# One gap, two crystals

CsAu, a semiconductor made from two metals, is described here by two tight-binding models with one s orbital per atom and independent electrons. The site energies are $\pm D$; $t$ and $t_2$ are the hopping strengths to first and second neighbours. Both models were fitted to the same smallest gap.

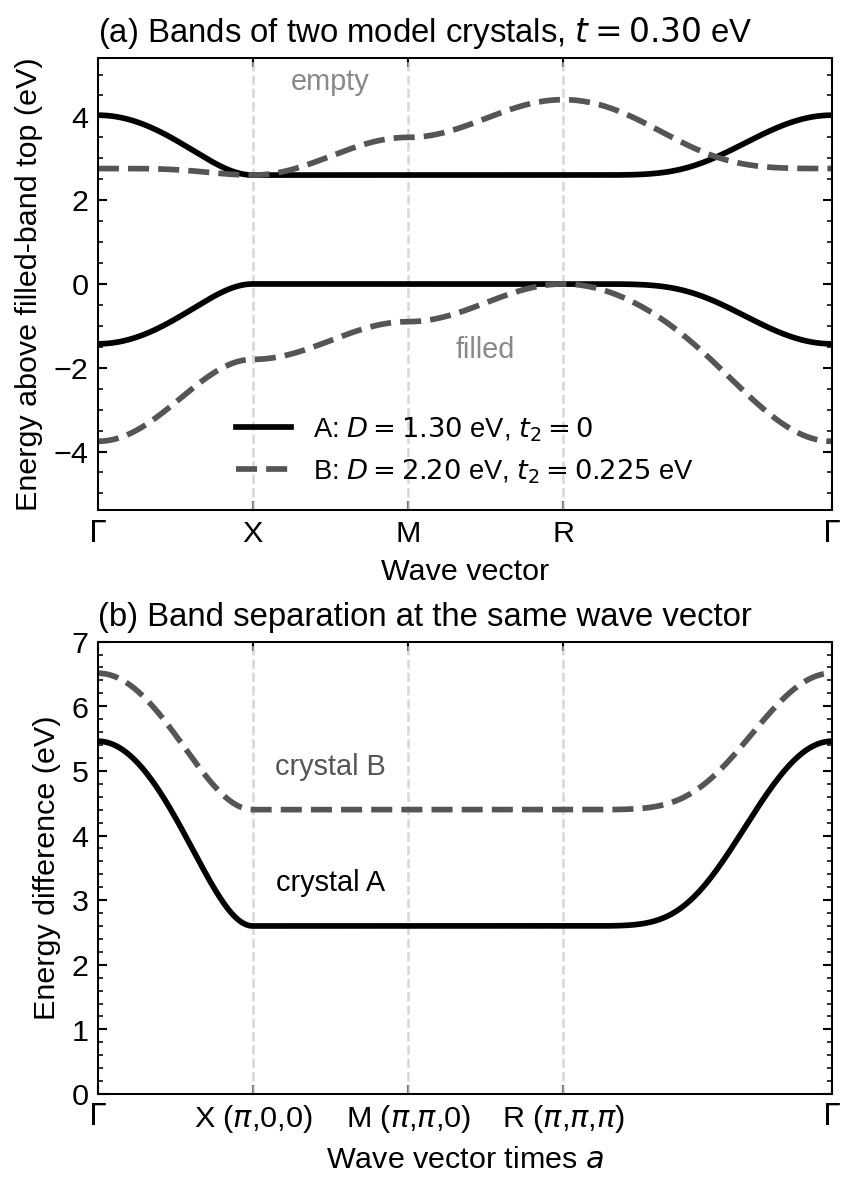

## Exercise

You have a thin, undoped film and a tunable light source.

1. Choose one photon energy at which absorption best separates A from B, and predict both outcomes.
2. Electron–hole attraction, absent from the models, can lower an absorption edge. Plan a second test that uses only the filled band and needs no absolute energy reference.

## Solution

**1.** A photon carries almost no momentum, so without help from lattice vibrations or defects it lifts an electron vertically in panel (a). Panel (b) gives the energy this costs.

In B, the filled band peaks at R, but the empty band is lowest at X. The smallest gap therefore joins different wave vectors. At X the filled band lies about 1.8 eV below its top, so the vertical step there costs

$$2.6+1.8=4.4\ \text{eV},$$

the height of the dashed plateau in (b). The solid plateau marks the onset for A. Midway between the two is

$$\frac{2.6+4.4}{2}=3.5\ \text{eV}.$$

At this energy A absorbs strongly, while B shows only weak absorption assisted by vibrations or defects. For electron–hole attraction to make B imitate A here, it would have to lower B's edge by about $4.4-3.5=0.9$ eV.

**2.** Use angle-resolved photoemission on a single crystal, and measure the filled band at X and at R. Subtracting the two energies removes any common offset. B predicts that electrons at X are bound about 1.8 eV more deeply than those at R. For A's prediction, follow the lower solid curve between the same two points. The difference between the predictions comes from $t_2$, which moves both bands together at each wave vector and so leaves no trace in panel (b).